Supercritical ridges and the Widom line of a model process gas

Problem

I take a model process gas, compressed in a supply cylinder, and treat it as a classical, homogeneous, isotropic one-component fluid in equilibrium. Its pressure P, number density n and temperature T obey the van der Waals equation

P = n k_B T/(1 − nb) − an², with 0 < nb < 1,   (1)

where k_B is Boltzmann's constant and a and b are constants. I fix a and b by an assumed critical temperature T_c = 270 K and an assumed critical pressure P_c = 5 MPa, so the numbers below belong to this model. The gas is held at T = 1.1 T_c = 297 K, and I vary its density by filling the cylinder.

For the spatial range of the correlations I consider two alternatives. In model A the Debye length R, defined by R² = (n/6)∫r² c(r) d³r with c(r) the direct correlation function, is a constant with the assumed value R = 0.3 nm. In model B the repulsion is local and the attraction is the pair potential

w(r) = −2a (4πℓ²)^(−3/2) exp[−r²/(4ℓ²)],   (2)

treated in mean field, with an assumed range ℓ = 0.2 nm that does not depend on the state.

By a ridge I mean the line traced by the local maxima of a quantity along the isotherms above T_c. By the Widom line I mean the ridge of the correlation length ξ. I want to find:

(a) the density, pressure and height of the maximum of the long-wavelength structure factor S(0) on the given isotherm;
(b) the same for the isothermal compressibility κ_T, and the point at which its ridge ends;
(c) the position and size of the largest ξ on the isotherm in models A and B;
(d) the way these ridges approach the critical point in the pressure–temperature plane.

Solution

1. Structure factor and compressibility

I write h(r) = g(r) − 1, where g(r) is the pair distribution function. My Fourier convention is ĥ(q) = ∫h(r) exp(−iq·r) d³r, and likewise for c and w. The static structure factor is S(q) = 1 + nĥ(q), and S(0) means its limit for q → 0 in the bulk fluid.

I consider an open volume V, large compared with the range of h, that holds N molecules at chemical potential μ. Counting the pairs in it gives ⟨N(N − 1)⟩ − ⟨N⟩² = n²V ĥ(0), with ⟨N⟩ = nV. Adding ⟨N⟩ and dividing by it, I find that S(0) is the variance of N divided by its mean. In the grand canonical ensemble that variance is k_B T ∂⟨N⟩/∂μ at fixed T and V, and on an isotherm the Gibbs–Duhem relation reads dP = n dμ. Together they give

S(0) = k_B T (∂n/∂P)_T = n k_B T κ_T,   (3)

where κ_T = (1/n)(∂n/∂P)_T. Since n k_B T is a pressure and κ_T an inverse pressure, S(0) is a pure number.

2. Correlation length

The Ornstein–Zernike relation defines c(r) through

h(r) = c(r) + n ∫c(|r − r′|) h(r′) d³r′.

Its transform is ĥ = ĉ + nĉĥ, which I solve for ĥ and insert into S(q):

1/S(q) = 1 − nĉ(q).   (4)

The angular average of exp(−iq·r) is sin(qr)/(qr) = 1 − q²r²/6 + …, so for a c(r) with a finite second moment nĉ(q) = nĉ(0) − R²q² to order q². Equation (4) becomes 1/S(q) = 1/S(0) + R²q² to that order. I define ξ by the expansion S(0)/S(q) = 1 + ξ²q² + …, and obtain

ξ = R √S(0).   (5)

The equation of state fixes ĉ(0) through (3) and (4) but leaves R open, and models A and B supply it.

3. Reduced variables

At the critical point the first two density derivatives of (1) vanish:

k_B T/(1 − nb)² = 2an and 2b k_B T/(1 − nb)³ = 2a.

Dividing the first condition by the second gives (1 − nb)/(2b) = n. Hence n_c = 1/(3b), k_B T_c = 8a/(27b) and P_c = a/(27b²). With k_B T_c = 3.728 × 10⁻²¹ J = 3.728 MPa nm³, I get

b = k_B T_c/(8P_c) = 0.09319 nm³,
a = 27(k_B T_c)²/(64P_c) = 1.172 MPa nm⁶,
n_c = 8P_c/(3k_B T_c) = 3.577 nm⁻³.

I now use the pure numbers ρ = n/n_c, τ = T/T_c and p = P/P_c, with 0 < ρ < 3. Equation (1) and its slope become

p = 8ρτ/(3 − ρ) − 3ρ²,   (6)
∂p/∂ρ = 24τ/(3 − ρ)² − 6ρ.

Because P_c/(n_c k_B T_c) = 3/8, equation (3) gives 1/S(0) = [3/(8τ)] ∂p/∂ρ, while 1/(P_c κ_T) = ρ ∂p/∂ρ. The two functions that I have to minimise are therefore

1/S(0) = 9/(3 − ρ)² − 9ρ/(4τ),   (7)
1/(P_c κ_T) = 24τρ/(3 − ρ)² − 6ρ².   (8)

4. Part (a): the ridge of S(0)

At fixed τ the density derivative of (7) is 18/(3 − ρ)³ − 9/(4τ). The second derivative, 54/(3 − ρ)⁴, is positive, so a zero of the first is the single minimum of 1/S(0) on the isotherm. Setting the first derivative to zero gives the ridge

τ = (3 − ρ)³/8, or ρ_S = 3 − 2τ^(1/3).   (9)

It starts at the critical point ρ = τ = 1 and reaches zero density at τ = 27/8. Substituting 3 − ρ_S = 2τ^(1/3) in (7), I find the height of the ridge, and eliminating τ from (6) I find its pressure:

S_max = 4τ/[27(τ^(1/3) − 1)],   (10)
p_S = ρ_S(9 − 9ρ_S + ρ_S²).   (11)

For 1 < τ < 27/8 the minimum of 1/S(0) is positive by (10), so ∂p/∂ρ is positive along the whole isotherm. A maximum with respect to density is then also a maximum with respect to pressure.

At τ = 1.1 I have τ^(1/3) = 1.03228 and ρ_S = 0.9354, which give

n_S = ρ_S n_c = 3.346 nm⁻³,
P_S = p_S P_c = 6.81 MPa,
S_max = 5.05.

I check the height with the dimensional equation (1). The thermal energy is k_B T = 4.101 MPa nm³, and at n_S the slope of the isotherm is

∂P/∂n = k_B T/(1 − n_S b)² − 2an_S = 8.658 MPa nm³ − 7.846 MPa nm³ = 0.812 MPa nm³.

By (3), k_B T divided by this slope is S(0) = 5.05, in agreement with (10).

5. Part (b): the ridge of κ_T

The density derivative of (8) at fixed τ is

24τ(3 + ρ)/(3 − ρ)³ − 12ρ = [24(3 + ρ)/(3 − ρ)³] [τ − f(ρ)],

where f(ρ) = ρ(3 − ρ)³/[2(3 + ρ)]. The first bracket on the right is positive, so κ_T falls with density where f < τ and rises where f > τ. It is stationary on the curve

τ = ρ(3 − ρ)³/[2(3 + ρ)].   (12)

To separate maxima from minima I need the shape of f, which vanishes at ρ = 0 and ρ = 3 and is positive between them. Its logarithmic derivative is

f′/f = 1/ρ − 3/(3 − ρ) − 1/(3 + ρ) = 3(3 − 4ρ − ρ²)/[ρ(9 − ρ²)].   (13)

The quadratic in the numerator has one positive root, so f has a single maximum, at

ρ_e = √7 − 2 = 0.6458, τ_e = f(ρ_e) = 1.156.   (14)

For 1 < τ < τ_e equation (12) has two roots. As I raise the density, κ_T falls until the lower root, rises between the roots and falls again beyond the upper one. The lower root is thus a minimum, and the upper root is the maximum that I seek. It is a local maximum, because (8) makes κ_T diverge as ρ → 0. Since f(1) = 1, the ridge is the branch ρ_e < ρ < 1 of (12).

At τ_e the minimum and the maximum merge, and on hotter isotherms κ_T decreases monotonically with density. Using (6) for the pressure, I find that the ridge ends at

T_e = 312.0 K, n_e = 2.31 nm⁻³, P_e = 6.42 MPa.

My isotherm lies 15.0 K below T_e, so it has both extrema. Solving (12) numerically at τ = 1.1, I find the minimum at ρ = 0.4746, where (8) gives κ_T = 0.326 MPa⁻¹. The maximum lies at ρ_κ = 0.8444, where (6) and (8) give

n_κ = ρ_κ n_c = 3.020 nm⁻³,
P_κ = 6.54 MPa,
κ_T = 1.925/P_c = 0.385 MPa⁻¹.

At this state n_κ k_B T = 12.38 MPa. Multiplying it by κ_T, as (3) requires, I get S(0) = 4.77, which is below S_max.

6. Part (c): the Widom line

In model A the factor R in (5) is constant, so ξ is largest where S(0) is largest. The Widom line is then the ridge (9), and on my isotherm

ξ_max = R √S_max = 0.3 nm × 2.247 = 0.674 nm,

at the pressure P_S = 6.81 MPa.

In model B I first have to derive R. I take the excess free energy functional

F_ex = ∫φ(n(r)) d³r + (1/2)∫∫n(r) n(r′) w(|r − r′|) d³r d³r′,

with the local repulsive term φ(n) = −n k_B T ln(1 − nb). The transform of the Gaussian (2) is ŵ(q) = −2a exp(−q²ℓ²). For a uniform fluid the excess free energy per volume is therefore ψ = φ − an², and the pressure n k_B T + n dψ/dn − ψ reproduces (1).

In classical density functional theory c is the second functional derivative of −F_ex/(k_B T) with respect to the density, so

ĉ(q) = −[φ″(n) + ŵ(q)]/(k_B T).

Differentiating φ twice gives 1 + nφ″/(k_B T) = 1/(1 − nb)². With nb = ρ/3 and 2an/(k_B T) = 9ρ/(4τ), equation (4) becomes

1/S(q) = 9/(3 − ρ)² − [9ρ/(4τ)] exp(−q²ℓ²).   (15)

At q = 0 this is (7), and its coefficient of q² is

R² = 9ρℓ²/(4τ).   (16)

At the critical point (16) gives R = 3ℓ/2 = 0.30 nm, the value of model A, but along an isotherm R now grows as √ρ. Inserting (7) and (16) into (5), I obtain

ξ = ℓ / √(4τ/[ρ(3 − ρ)²] − 1).   (17)

The density enters (17) through ρ(3 − ρ)², whose derivative is 3(3 − ρ)(1 − ρ). This product has its maximum, equal to 4, at ρ = 1, whatever the temperature. The Widom line of model B is therefore the critical isochore, on which (6) and (17) reduce to p = 4τ − 3 and ξ = ℓ/√(τ − 1). On my isotherm

ξ_max = 0.2 nm / 0.3162 = 0.632 nm,

at n = n_c and P = 7 MPa.

7. Part (d): approach to the critical point

I put τ = 1 + ε and ρ = 1 + δ and expand (6):

p = 1 + 4ε + 6εδ + terms of third order in ε and δ.   (18)

On the ridge of S(0), equation (9) gives δ = −2ε/3 to first order. On the ridge of κ_T, equation (13) gives f′(1) = −3/4, so δ = −4ε/3 to first order. On the critical isochore δ = 0. Substituting these in (18), I find

p = 1 + 4ε − 8ε² + O(ε³) on the ridge of κ_T,
p = 1 + 4ε − 4ε² + O(ε³) on the ridge of S(0),
p = 1 + 4ε on the critical isochore.

The three lines leave the critical point with the common tangent dP/dT = 4P_c/T_c = 0.0741 MPa/K. To leading order, neighbouring lines are separated in pressure by 4ε²P_c, which is 0.200 MPa at ε = 0.10. The unexpanded results of parts (a) to (c) give 0.270 MPa between the ridges of κ_T and S(0), and 0.190 MPa between the ridge of S(0) and the isochore.

8. The three states compared

I evaluate (5) to (8) and (17) at each of the three densities, with T = 297 K.

Maximum of κ_T:
n = 3.02 nm⁻³, P = 6.54 MPa, κ_T = 0.385 MPa⁻¹, S(0) = 4.77;
ξ = 0.655 nm in model A and 0.574 nm in model B.

Maximum of S(0), on the Widom line of model A:
n = 3.35 nm⁻³, P = 6.81 MPa, κ_T = 0.368 MPa⁻¹, S(0) = 5.05;
ξ = 0.674 nm in model A and 0.622 nm in model B.

Critical density, on the Widom line of model B:
n = 3.58 nm⁻³, P = 7 MPa, κ_T = 0.333 MPa⁻¹, S(0) = 4.89;
ξ = 0.663 nm in model A and 0.632 nm in model B.

Along an isotherm κ_T is proportional to S(0)/ρ, while ξ² is proportional to S(0) in model A and to ρS(0) in model B. Where S(0) peaks, κ_T is therefore already falling and the ξ of model B is still rising. On filling the cylinder I pass the maximum of κ_T at 6.54 MPa and then that of S(0) at 6.81 MPa, both fixed by the equation of state. I cross the Widom line at 6.81 MPa if the Debye length R is constant, and at 7 MPa if the range ℓ of the mean-field attraction is constant.

How far apart do these maxima lie along the isotherm? I plot κ_T, S(0) and the ξ of both models against ρ at τ = 1.1, each divided by its value at its own local maximum. After its minimum at ρ = 0.475, κ_T peaks first, at ρ_κ = 0.844; S(0) and the ξ of model A follow together at ρ_S = 0.935, and the ξ of model B peaks last, at ρ = 1.

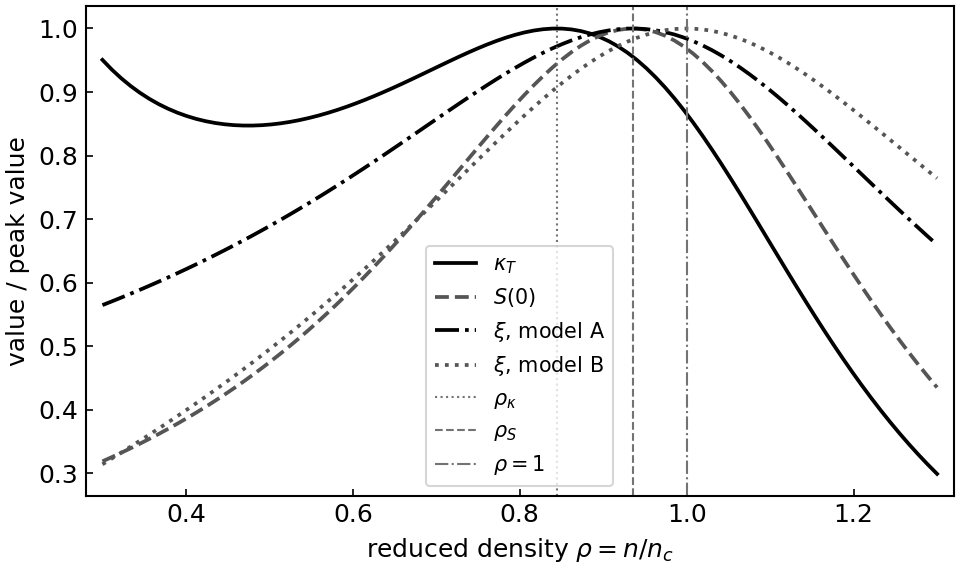

